Effective reflection of a mixed twin and random boundary population

Premises and conventions

P1. The conduction electrons form a degenerate free-electron gas with density n, mass m, charge −e and two spin states. The Fermi wavenumber is k_F = (3π²n)^(1/3) and the Fermi velocity is v_F = ħk_F/m. The current is steady and small enough for linear response.

P2. The current flows along x. Each grain boundary is a plane normal to x that spans the whole cross-section of the line. The outer surfaces of the line add no resistance.

P3. A boundary reflects an electron at the Fermi level with probability R, where 0 ≤ R < 1, and transmits it with probability T = 1 − R. These probabilities are the same from both sides and for all angles of incidence.

P4. Successive scattering events do not interfere, so probabilities are combined, not amplitudes.

P5. The electrons form two streams. At each x, those moving toward +x share one electrochemical potential −eV₊, and those moving toward −x share another, −eV₋. The local voltage is V = (V₊ + V₋)/2.

These five premises define the additive-resistance limit as the term is used here, and they are the range of validity of the results.

Problem 1. The resistance of one boundary

Find the current density j carried by the two streams. Then find the specific resistance γ of one boundary, defined as the voltage step across it divided by j.

Solution. The density of states per volume at the Fermi level is D = mk_F/(π²ħ²). Let θ be the angle between the velocity and the x axis. The states moving toward +x carry a particle flux per unit energy of

Dv_F × (1/2) ∫ cos θ sin θ dθ = Dv_F/4,

where θ runs from 0 to π/2. The opposite stream carries the same flux per unit energy backward. The net particle flux is Dv_F/4 times the difference −e(V₊ − V₋) of the electrochemical potentials. Multiplying by the charge −e gives

j = g(V₊ − V₋), with g = e²Dv_F/4 = e²k_F²/(4π²ħ). (1)

The constant g is the ballistic conductance per unit area.

Let the stream arriving at a boundary from the left have V₊ = A, and the stream arriving from the right have V₋ = B. Each outgoing stream is the sum of a reflected and a transmitted part:

on the left, V₋ = RA + TB;
on the right, V₊ = TA + RB.

Equation (1) gives j = gT(A − B) on both sides. The local voltage is (A + RA + TB)/2 on the left and (TA + RB + B)/2 on the right. Since 1 + R − T = 2R, the step between them is R(A − B). Dividing by j,

γ = u/g, with u = R/(1 − R). (2)

We call u the reflection odds of the boundary.

Problem 2. Boundaries in series

Two boundaries have reflection probabilities R₁ and R₂, with no scattering between them. Find the reflection odds of the pair, and extend the result to N boundaries.

Solution. A transmitted electron passes the first boundary, makes q = 0, 1, 2, … round trips between the two, and passes the second. Each round trip has probability R₁R₂. By P4 the probabilities of these paths add to a geometric series:

T₁₂ = T₁T₂ Σ (R₁R₂)^q = T₁T₂/(1 − R₁R₂).

The odds of the pair are therefore

u₁₂ = (1 − T₁₂)/T₁₂ = (1 − R₁R₂ − T₁T₂)/(T₁T₂).

Expanding 1 = (R₁ + T₁)(R₂ + T₂) shows that the numerator equals R₁T₂ + R₂T₁. Hence

u₁₂ = R₁/T₁ + R₂/T₂ = u₁ + u₂.

T₁₂ is unchanged when the two boundaries are exchanged, so the pair acts as a single reflector that obeys P3. Joining further boundaries one at a time gives

u_total = u₁ + u₂ + … + u_N. (3)

By (2), the specific resistances add as well, whatever the order and the spacings of the boundaries.

Problem 3. The resistivity of the line

A line of length L contains N boundaries, so their mean spacing is d = L/N. A number fraction f_i of them belongs to type i, with reflection probability R_i and odds u_i. The fractions sum to 1. Without boundaries the metal has the mean free path λ and the Drude resistivity ρ₀ = mv_F/(ne²λ). Find the resistivity ρ of the line.

Solution. Represent the grain interiors by thin slices, each of thickness δx and reflection probability δx/ℓ, where the backscattering length ℓ is still to be fixed. By (3), the L/δx slices have total odds (L/ℓ)/(1 − δx/ℓ), which tends to L/ℓ as δx tends to zero.

By (2), a line without boundaries then has a resistance times area of L/(gℓ), and thus the resistivity 1/(gℓ). We fix ℓ by equating this to ρ₀. With n = k_F³/(3π²),

ρ₀ = 3π²ħ/(e²k_F²λ), so that ℓ = 1/(gρ₀) = 4λ/3.

Write number averages with angle brackets, so that ⟨u⟩ = Σ f_i u_i and ⟨R⟩ = Σ f_i R_i. The boundaries add N⟨u⟩ to the total odds, which gives ρL = (L/ℓ + N⟨u⟩)/g. Therefore

ρ = ρ₀ + Δρ, with Δρ = ⟨u⟩/(gd) = ρ₀ (4λ/(3d)) ⟨u⟩. (4)

Problem 4. The effective reflection probability

Define R_eff as the reflection probability that reproduces ρ when it is given to all N boundaries, with d unchanged. Express it through the R_i.

Solution. For identical boundaries, ⟨u⟩ in (4) becomes R_eff/(1 − R_eff). Equating the two resistivities gives

R_eff/(1 − R_eff) = ⟨u⟩ = Σ f_i R_i/(1 − R_i). (5)

The effective odds are the number average of the individual odds. Solving for R_eff and using 1 + u_i = 1/T_i,

R_eff = ⟨u⟩/(1 + ⟨u⟩) = (Σ f_i R_i/T_i)/(Σ f_i/T_i). (6)

Thus R_eff is an average of the R_i with weights proportional to f_i/T_i, and it cannot exceed the largest R_i. At given f_i and R_i it does not depend on n, λ or d.

Problem 5. Comparison with the plain average

Show that R_eff ≥ ⟨R⟩. Find the error made in Δρ when ⟨R⟩ is used in place of R_eff.

Solution. The function u(R) = R/(1 − R) has the slope 1/(1 − R)² and the second derivative 2/(1 − R)³. Both are positive, so u is increasing and convex. Its height above the tangent at a point R₀ follows by putting the terms over a common denominator:

u(R) − u(R₀) − (R − R₀)/(1 − R₀)² = (R − R₀)²/[(1 − R)(1 − R₀)²].

Choose R₀ = ⟨R⟩, set R = R_i and average over the types. The term linear in R − R₀ averages to zero, and (5) turns ⟨u⟩ into u(R_eff):

u(R_eff) − u(⟨R⟩) = [1/(1 − ⟨R⟩)²] Σ f_i (R_i − ⟨R⟩)²/(1 − R_i). (7)

No term on the right is negative. Because u is increasing,

R_eff ≥ ⟨R⟩. (8)

This is Jensen's inequality for u. Equality requires that all types present have the same reflection probability. By (4), using ⟨R⟩ underestimates Δρ by the right side of (7) divided by gd.

Problem 6. Twin and random boundaries

Let a fraction p of the boundaries be random boundaries with reflection probability R_r, and a fraction 1 − p be twins with R_t. Assume 0 < R_t < R_r < 1 and 0 < p < 1. Find R_eff and its excess over ⟨R⟩. When do the random boundaries dominate, in the sense of causing more than half of Δρ?

Solution. Multiply the numerator and the denominator of (6) by T_t T_r. The numerator becomes (1 − p)R_t T_r + pR_r T_t, which equals ⟨R⟩ − R_t R_r. The denominator becomes (1 − p)T_r + pT_t. Hence

R_eff = (⟨R⟩ − R_t R_r)/[1 − (1 − p)R_r − pR_t], (9)

where ⟨R⟩ = (1 − p)R_t + pR_r. Subtracting ⟨R⟩ gives

R_eff − ⟨R⟩ = p(1 − p)(R_r − R_t)²/[1 − (1 − p)R_r − pR_t]. (10)

As R_r tends to 1 at fixed p, equation (9) gives R_eff → 1, whereas ⟨R⟩ tends to p + (1 − p)R_t. A small fraction of nearly opaque boundaries can thus block the line, since by P2 the current has no path around them.

According to (4), the share of Δρ caused by the random boundaries is

s = pu_r/[pu_r + (1 − p)u_t]. (11)

It exceeds 1/2 when pu_r > (1 − p)u_t, that is, when

p > p*, with p* = u_t/(u_t + u_r). (12)

The contrast that enters this condition is

u_r/u_t = (R_r/R_t) × (1 − R_t)/(1 − R_r),

which is larger than R_r/R_t. Inequality (8) by itself does not imply dominance: as R_t approaches R_r, s approaches p while (8) continues to hold. A few random boundaries dominate when their odds exceed the twin odds by more than the number ratio (1 − p)/p.

Problem 7. Two ways to raise the twin fraction

Compare replacing random boundaries by twins with inserting extra twins between the existing boundaries. What happens to R_eff and to ρ?

Solution. Let ν_t = (1 − p)/d and ν_r = p/d be the numbers of twins and of random boundaries per unit length. Equation (4) becomes

Δρ = (ν_t u_t + ν_r u_r)/g, (13)

and the mean odds are ⟨u⟩ = (ν_t u_t + ν_r u_r)/(ν_t + ν_r).

Replacement keeps ν_t + ν_r fixed and exchanges terms u_r for smaller terms u_t. It lowers both R_eff and ρ.

Insertion keeps ν_r fixed and raises ν_t. The two derivatives are

∂⟨u⟩/∂ν_t = −ν_r(u_r − u_t)/(ν_t + ν_r)² < 0,
∂ρ/∂ν_t = u_t/g > 0.

Insertion therefore lowers R_eff while it raises ρ. To rank two lines of the same metal by resistivity, compare ⟨u⟩/d, which contains the spacing as well as R_eff.

Problem 8. A model of nanotwinned copper with 95 percent twins

Represent a nanotwinned copper line by a model metal that obeys P1 to P5. Of the boundaries met along the current direction, 95 percent by number are twins, so p = 0.05. The other parameters are assumed:

electron density n = 8 × 10²² cm⁻³,
mean free path λ = 40 nm,
mean spacing of all boundaries d = 20 nm,
twin reflection probability R_t = 0.01,
random-boundary reflection probability R_r = 0.4.

The results belong to this model and are not measured properties of copper.

(a) Find R_eff and compare it with ⟨R⟩.
(b) Find ρ and the error caused by using ⟨R⟩.
(c) Find ρ with the twins removed, and with all twins replaced by random boundaries.
(d) Decide whether the random boundaries dominate, and how the answer depends on R_t.

Solution. (a) The odds are u_t = 0.0101 and u_r = 0.667. Their number average is

⟨u⟩ = 0.0096 + 0.0333 = 0.0429,

where the first term comes from the twins. Equation (6) gives R_eff = 0.0412. The plain average is ⟨R⟩ = 0.0295, so R_eff is 1.40 times as large. The difference, 0.0117, agrees with (10).

The effective reflection probability R_eff is plotted with the plain average ⟨R⟩ against R_r, on a logarithmic vertical scale, with p = 0.05 and R_t = 0.01 held fixed. The two agree at R_r = R_t and separate as R_r grows, reaching the ratio 1.40 at the assumed R_r = 0.4. As the random boundaries become opaque, R_eff climbs toward 1, whereas ⟨R⟩ rises only to 0.0595.

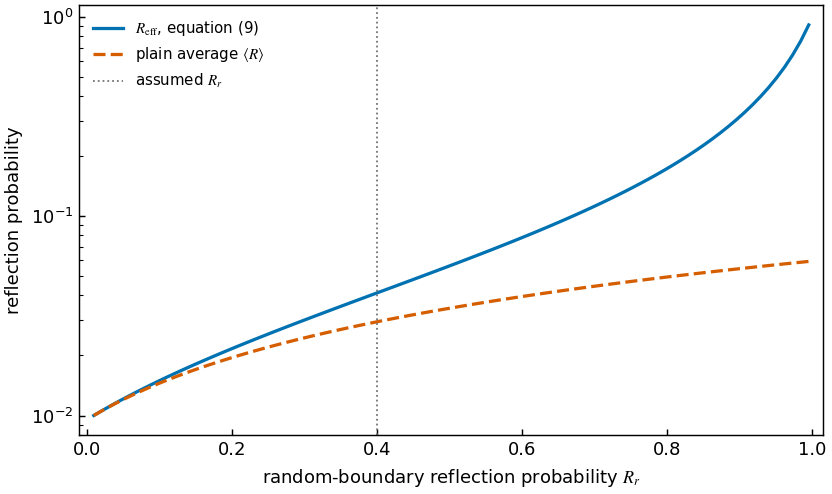

(b) We give resistivities in Ω nm, where 10 Ω nm = 1 μΩ cm. The assumed density gives k_F = 13.3 nm⁻¹ and 1/g = 913 Ω nm². With ℓ = 53.3 nm, the resistivity without boundaries is ρ₀ = 17.1 Ω nm.

By (2), one twin has γ = 9.22 Ω nm² and one random boundary has γ = 608 Ω nm². Equation (4) gives

Δρ = 1.96 Ω nm and ρ = 19.1 Ω nm,

which is 11.4 percent above ρ₀. Using ⟨R⟩ in place of R_eff would give Δρ = 1.39 Ω nm, which is too low by 29 percent.

(c) Removing the twins leaves the random boundaries at a mean spacing d/p = 400 nm. Equation (13) then gives ρ = 18.6 Ω nm. This is lower than the resistivity of the twinned line, although R_eff has risen to 0.4.

Replacing all twins by random boundaries, with d still 20 nm, gives the same R_eff of 0.4 but ρ = 47.5 Ω nm. The twinned line thus conducts better than a line with the same total number of random boundaries, and worse than a line that keeps its random boundaries and has no twins.

(d) One random boundary has the resistance of 66 twins, while the line contains 19 twins per random boundary. The threshold (12) is p* = 1.49 percent, which lies below p, so the random boundaries dominate. Their share (11) is s = 77.6 percent.

The two types contribute equally when u_t = pu_r/(1 − p). Converting these odds to a probability gives

R_t* = pR_r/[(1 − p)(1 − R_r) + pR_r] = 0.0339.

Two further assumed values of R_t, one on each side of R_t*, give the first and last lines below, with p and R_r unchanged:

R_t = 0.002: ⟨R⟩ = 0.0219, R_eff = 0.0340, s = 94.6 percent
R_t = 0.01: ⟨R⟩ = 0.0295, R_eff = 0.0412, s = 77.6 percent
R_t = 0.05: ⟨R⟩ = 0.0675, R_eff = 0.0769, s = 40 percent

R_eff exceeds ⟨R⟩ in all three cases, but in the last one the twins cause most of Δρ. In this model with 95 percent twins, the remaining 5 percent of the boundaries cause more than half of the boundary resistivity as long as R_t stays below 0.0339.